# The hard–soft acid–base rule from convexity: limits and scaling

**At the parabola: what hardness means.** A fragment X that gains $n$ electrons is given the energy

$$E_X(n)=E_X(0)+\mu_X n+\tfrac12\eta_X n^2,$$

with chemical potential $\mu_X$ and hardness $\eta_X>0$. A parabola drawn through $n=-1,0,1$ has $\mu=-(I+E_{\rm ea})/2$ and $\eta=I-E_{\rm ea}$, where $I$ is the ionisation energy and $E_{\rm ea}$ the electron affinity. The hardness is here the full second derivative, with no factor 1/2, and both $\mu$ and $\eta$ are energies.

Let a base B pass $q$ electrons to an acid A, with $0\le q\le1$, and let the fragments have no other interaction. Write $\Delta\mu=\mu_B-\mu_A>0$ and $\Sigma=\eta_A+\eta_B$. Relative to the separated fragments the pair has the energy $-\Delta\mu\,q+\tfrac12\Sigma q^2$. For $\Delta\mu\le\Sigma$ its minimum is

$$q=\frac{\Delta\mu}{\Sigma},\qquad E(\Sigma)=-\frac{\Delta\mu^2}{2\Sigma}.\tag{1}$$

**At the exchange: what is held equal.** Take two acids of equal $\mu_A$ with hardnesses $h_A>s_A$, and two bases of equal $\mu_B$ with hardnesses $h_B>s_B$. All four pairs then share one $\Delta\mu$. For the reaction

$$\mathrm{A_hB_s+A_sB_h\to A_hB_h+A_sB_s}$$

let $\Delta E$ be the energy of the products minus that of the reactants. If $\Delta\mu\le s_A+s_B$, equation (1) holds for every pair, and

$$\Delta E=-\frac{\Delta\mu^2}{2}\left[\frac1{h_A+h_B}+\frac1{s_A+s_B}-\frac1{h_A+s_B}-\frac1{s_A+h_B}\right].\tag{2}$$

Define the soft sum $S=s_A+s_B$ and the contrasts $a=h_A-s_A$ and $b=h_B-s_B$. The products have $\Sigma=S$ and $S+a+b$, the reactants $\Sigma=S+a$ and $S+b$. The exchange spreads the two values of $\Sigma$ apart and keeps their mean.

**At the sign: where convexity enters.** The bracket in (2) is a mixed second difference of $1/\Sigma$. It is therefore a double integral of the second derivative $2/\Sigma^3$:

$$\Delta E=-\Delta\mu^2ab\int_0^1\!\!\int_0^1\frac{du\,dv}{(S+ua+vb)^3}=-\frac{\Delta\mu^2}{2}\,\frac{ab\,(2S+a+b)}{S(S+a)(S+b)(S+a+b)}<0.\tag{3}$$

This is the hard–soft acid–base (HSAB) rule: pairing hard with hard and soft with soft lowers the total energy.

The inequality extends beyond the parabola. Replace $-\Delta\mu\,q$ by any continuous function $g(q)$ common to the four pairs. At each $q$ the energy $g(q)+\tfrac12\Sigma q^2$ is linear in $\Sigma$, and a minimum over linear functions is concave. Thus $E(\Sigma)$ is concave and the stabilisation $-E(\Sigma)$ is convex. Now $S+a$ is the weighted mean of $S$ and $S+a+b$ with weights $b/(a+b)$ and $a/(a+b)$, and $S+b$ is the mean with the weights interchanged. Adding the two concavity inequalities gives

$$E(S)+E(S+a+b)\le E(S+a)+E(S+b),$$

that is, $\Delta E\le0$.

**At the count of parameters.** The five energies in (2) enter through four combinations, $\Delta\mu$, $S$, $a$ and $b$. Dimensional analysis leaves $\Delta E/S$ as a function of three ratios,

$$q_0=\frac{\Delta\mu}{S},\qquad x=\frac aS,\qquad y=\frac bS,$$

where $q_0$ is the transfer in the soft–soft pair. The parabola fixes the dependence on $q_0$ as a square:

$$\Delta E=-E_0F(x,y),\qquad E_0=\tfrac12Sq_0^2,\qquad F=1-\frac1{1+x}-\frac1{1+y}+\frac1{1+x+y}.\tag{4}$$

Multiplying every hardness by $\lambda$ at fixed $\Delta\mu$ divides $\Delta E$ by $\lambda$. The function $F$ is symmetric and vanishes if either argument does. It rises with each argument, since $\partial F/\partial x=(1+x)^{-2}-(1+x+y)^{-2}>0$, and it tends to 1 when both are large. Hence $|\Delta E|<E_0$: the exchange releases less than the stabilisation of the soft–soft pair.

**At the example.** Consider a model of the gas-phase monomer exchange NaI + AgCl → NaCl + AgI, with Na⁺ and Cl⁻ cast as the hard members and Ag⁺ and I⁻ as the soft ones. Its assumed parameters are $\Delta\mu$ = 15 eV, $s_A$ = 12 eV, $h_A$ = 40 eV, $s_B$ = 8 eV and $h_B$ = 10 eV. The chemical formulas label the roles, and every number below belongs to the model.

| Pair | Acid, base | $\Sigma$ (eV) | $q$ | $E$ (eV) |
|---|---|---|---|---|
| AgI | soft, soft | 20 | 0.750 | -5.625 |
| AgCl | soft, hard | 22 | 0.682 | -5.114 |
| NaI | hard, soft | 48 | 0.312 | -2.344 |
| NaCl | hard, hard | 50 | 0.300 | -2.250 |

Here $x$ = 1.40, $y$ = 0.100, $E_0$ = 5.625 eV and $F$ = 0.0742. The exchange energy is $\Delta E$ = −0.418 eV, or −40.3 kJ/mol.

**At the phrase "hard prefers hard".** By (1), $E$ rises with $\Sigma$. Both acids therefore bind the soft base more strongly than the hard one, and the hard–hard pair is the least stabilised of the four. Grouping (2) by acid gives

$$\Delta E=-\frac{\Delta\mu^2\,b}{2S(S+b)}+\frac{\Delta\mu^2\,b}{2(S+a)(S+a+b)}.\tag{5}$$

The first term is the soft acid's gain on receiving the soft base, of magnitude 0.511 eV in the model. The second is the hard acid's loss on giving it up, 0.0938 eV. The soft base goes to the acid that gains more from it, and the hard–hard pair forms from what remains.

**At small contrasts.** In reduced variables the integral in (3) reads $F=2xy\int_0^1\!\int_0^1(1+ux+vy)^{-3}\,du\,dv$. Expanding the integrand as $1-3(ux+vy)+\dots$ gives

$$F=2xy\left[1-\tfrac32(x+y)+\dots\right],\qquad x+y\ll1.\tag{6}$$

The rule is a second-order effect that needs a contrast among the acids and another among the bases. Since the integrand does not exceed 1, $2xy$ is an upper bound on $F$. The correction in (6) equals the leading term at $x+y=2/3$. The model lies beyond that point, and $2xy$ = 0.280 is 3.77 times its $F$.

If one contrast is small and the other arbitrary, expand (4) in $y$ alone:

$$F=y\left[1-\frac1{(1+x)^2}\right]-y^2\left[1-\frac1{(1+x)^3}\right]+O(y^3).$$

For the model the first term gives 0.0826 and the two together give 0.0734, against the full value 0.0742.

**At a very hard acid.** Equation (5) in reduced form is

$$F=\frac y{1+y}-\frac y{(1+x)(1+x+y)}.$$

For $x\gg1+y$ this becomes $F\simeq y/(1+y)-y/x^2$. The hard acid then accepts vanishing charge from either base, and $\Delta E$ saturates at the soft acid's gain. The approach goes as $x^{-2}$ because the $1/x$ terms of the hard acid's two pairs cancel.

Define the crossover as the contrast at which $F$ reaches half its saturation value. The condition is $(1+x)(1+x+y)=2(1+y)$, with the root

$$x_{1/2}=\tfrac12\left[\sqrt{y^2+8y+8}-y-2\right].$$

Solved for $y$, the same condition reads $y=[(1+x)^2-2]/(1-x)$, which rises from 0 to infinity as $x$ runs from $\sqrt2-1$ to 1. Whatever the bases, half saturation thus occurs at an acid contrast between $(\sqrt2-1)S$ and $S$. In the model $x_{1/2}$ = 0.434, or $a$ = 8.68 eV. Its contrast of 28 eV lies above this and gives 81.7 % of the saturation value.

**At the dependence on overall softness.** Vary $S$ at fixed $a$, $b$ and $\Delta\mu\le S$. Equation (6) gives the large-$S$ form. Expanding the three pairs other than soft–soft about $S=0$ gives the small-$S$ form:

$$\Delta E=-\frac{\Delta\mu^2ab}{S^3}\left[1-\frac{3(a+b)}{2S}+\dots\right],\qquad S\gg a+b,$$

$$\Delta E=-\frac{\Delta\mu^2}{2S}\left[1-S\left(\frac1a+\frac1b-\frac1{a+b}\right)+\dots\right],\qquad S\ll a,b.$$

For very unequal contrasts a third regime, $b\ll S\ll a$, lies between them. There $F\simeq y$ and $\Delta E\simeq-\Delta\mu^2b/(2S^2)$. Equating neighbouring leading terms puts the crossover from $S^{-1}$ to $S^{-2}$ at $S=b$, and that from $S^{-2}$ to $S^{-3}$ at $S=2a$.

Logarithmic differentiation of (3) gives the local exponent,

$$p=-\frac{\partial\ln|\Delta E|}{\partial\ln S}=1+\frac1{1+x}+\frac1{1+y}+\frac1{1+x+y}-\frac2{2+x+y}.\tag{7}$$

The model's $S$ lies between its crossovers at 2 eV and 56 eV, and $p$ = 2.15.

**At a small driving force.** Up to $\Delta\mu=S$, the exchange energy is proportional to $\Delta\mu^2$ with no higher terms. If $k_BT<FS/2$, temperature supplies a lower crossover. If the partition-function prefactors of reactants and products are taken to cancel, the ideal-gas equilibrium constant is $K=\exp(-\Delta E/k_BT)$. The condition $|\Delta E|=k_BT$ defines

$$\Delta\mu_T=\sqrt{2Sk_BT/F},$$

so that $\ln K=(\Delta\mu/\Delta\mu_T)^2$. Well below this scale, $K\simeq1+(\Delta\mu/\Delta\mu_T)^2$. At 1000 K the model has $\Delta\mu_T$ = 6.81 eV and $K$ = 127.

**At a large driving force.** When $\Delta\mu$ exceeds $\Sigma$, the minimum sits at the boundary $q=1$ and the pair energy is $-\Delta\mu+\Sigma/2$. The soft–soft pair reaches the boundary first. Its energy then lies above the value (1) by $(\Delta\mu-S)^2/(2S)$, which is the correction to (2) in the window $S\le\Delta\mu\le S+\min(a,b)$. In that window

$$\Delta E=-\Delta\mu+\frac S2+\frac{\Delta\mu^2}{2\Delta\mu_*},\qquad\frac1{\Delta\mu_*}=\frac1{S+a}+\frac1{S+b}-\frac1{S+a+b}.$$

The minimum is $\Delta E=-(\Delta\mu_*-S)/2$, at $\Delta\mu=\Delta\mu_*$. This point lies inside the window. The bracket in (2) is positive, so $\Delta\mu_*>S$. Each of the first two terms of $1/\Delta\mu_*$ exceeds the third in magnitude, so $\Delta\mu_*<S+\min(a,b)$.

Each pair obeys $\partial E/\partial\Delta\mu=-q$, so the slope of $\Delta E$ is the summed transfer of the reactants minus that of the products. Above the window the soft–soft pair and one mixed pair both have $q=1$ and cancel. The other mixed pair transfers at least as much as the hard–hard pair, so $\Delta E$ climbs back. For $\Delta\mu\ge S+a+b$ all four energies are linear in $\Sigma$, and $\Delta E=0$.

The driving force $\Delta\mu$ runs through all these regimes in the plot of $\Delta E$, drawn for the model's $h_A$ = 40 eV and for $h_A$ = 20 eV, with $s_A$ = 12 eV, $s_B$ = 8 eV and $h_B$ = 10 eV held fixed. Both curves follow the square law up to $\Delta\mu=S$, pass through a minimum just beyond it and return to zero at $S+a+b$. The smaller acid contrast gives a shallower minimum and loses the preference sooner.

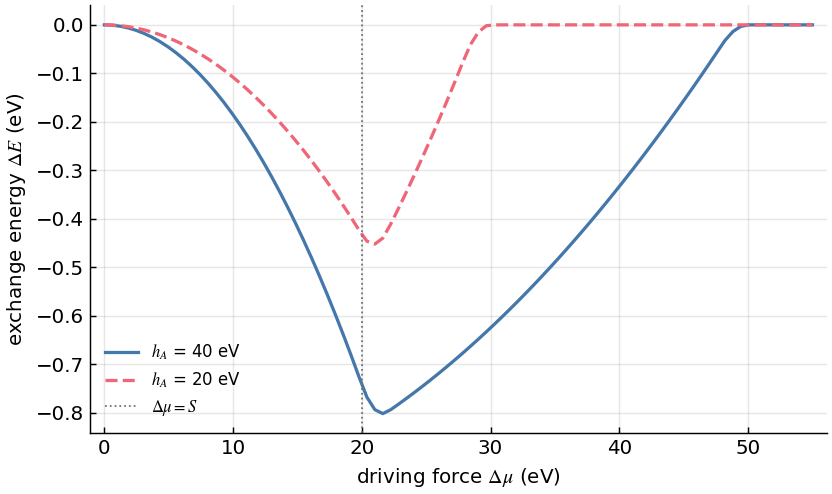

With the model's hardnesses the square law ends at $\Delta\mu$ = 20 eV. The deepest exchange energy, −0.802 eV, is reached at 21.6 eV, and the preference is gone at 50 eV.

**At the premise of equal chemical potentials.** Let the hard acid's chemical potential lie $\delta_A$ above the soft acid's, and the hard base's lie $\delta_B$ below the soft base's. Now $\Delta\mu$ refers to the soft–soft pair. Interpolate between the four pairs with $D=\Delta\mu-u\delta_A-v\delta_B$, $\Sigma=S+ua+vb$ and $q=D/\Sigma$, and require $0<q\le1$ for each pair. The mixed derivative of $-D^2/(2\Sigma)$ with respect to $u$ and $v$ factorises, giving

$$\Delta E=-\int_0^1\!\!\int_0^1\frac{(\delta_A+qa)(\delta_B+qb)}{\Sigma}\,du\,dv.$$

The rule stands if neither offset is negative. For small contrasts and offsets,

$$\Delta E\simeq-\frac{(\delta_A+q_0a)(\delta_B+q_0b)}{S}.$$

The leading correction to the equal-potential result is then the factor $1+\delta_A/(q_0a)+\delta_B/(q_0b)$, and the crossovers lie at $|\delta_A|=q_0a$ and $|\delta_B|=q_0b$. Well beyond both, $\Delta E\simeq-\delta_A\delta_B/S$, in which the hardness contrasts no longer appear. The sign reverses when the two factors in the numerator have opposite signs.

For $\delta_B=0$ and finite contrasts, the second term of (5) has $(\Delta\mu-\delta_A)^2$ in place of $\Delta\mu^2$. The sign then changes at

$$\delta_A=-\Delta\mu\left[\sqrt{\frac{(1+x)(1+x+y)}{1+y}}-1\right].$$

In the model this is −20.0 eV, where all four transfers are still below 1. The small-contrast estimate $-q_0a$ is −21 eV.

**At the omitted Coulomb term.** Return to equal chemical potentials, and treat the paired ions as point charges $\pm(1-q)e$ at a separation $R$ common to all four pairs. With $J=e^2/(4\pi\varepsilon_0R)$, the added energy $-J(1-q)^2$ turns the pair energy into

$$-J-(\Delta\mu-2J)\,q+\tfrac12(\Sigma-2J)\,q^2.$$

The constant cancels in the exchange. For $2J<\Delta\mu<S$, equation (3) holds with $\Delta\mu-2J$ and $S-2J$ in place of $\Delta\mu$ and $S$, so the sign is kept. At large $R$, equation (7) gives

$$\frac{\Delta E(J)}{\Delta E(0)}=1+\frac{2J}{\Delta\mu}\,(pq_0-2)+O(J^2).$$

A weak attraction strengthens the preference if $pq_0>2$ and weakens it if $pq_0<2$. The model has $pq_0$ = 1.62 and is weakened. At the other end, $\Delta E$ vanishes as $(\Delta\mu-2J)^2$ when $R$ falls to $e^2/(2\pi\varepsilon_0\Delta\mu)$, which is 1.92 Å in the model. At an assumed $R$ = 2.5 Å, $J$ = 5.76 eV and the shifted equation (3) gives $\Delta E$ = −0.128 eV.

**At the same convexity in another variable.** Suppose instead that no charge is transferred and that each separation is a sum of ionic radii. Let the soft acid and soft base be larger than their hard counterparts by $\rho_A$ and $\rho_B$. The pair energy $-e^2/(4\pi\varepsilon_0R)$ has the form (1) with $R$ in place of $\Sigma$, so (4) carries over:

$$\Delta E_{\rm ion}=-\frac{e^2}{4\pi\varepsilon_0R_{hh}}\,F\!\left(\frac{\rho_A}{R_{hh}},\frac{\rho_B}{R_{hh}}\right)<0,$$

where $R_{hh}$ is the hard–hard separation. Assumed values $R_{hh}$ = 2.5 Å, $\rho_A$ = 0.2 Å and $\rho_B$ = 0.4 Å give −0.106 eV. Both mechanisms produce the HSAB sign, so that sign cannot distinguish them. At equal chemical potentials the order of the pair energies does: charge transfer binds the soft–soft pair most strongly, and ionic attraction the hard–hard pair.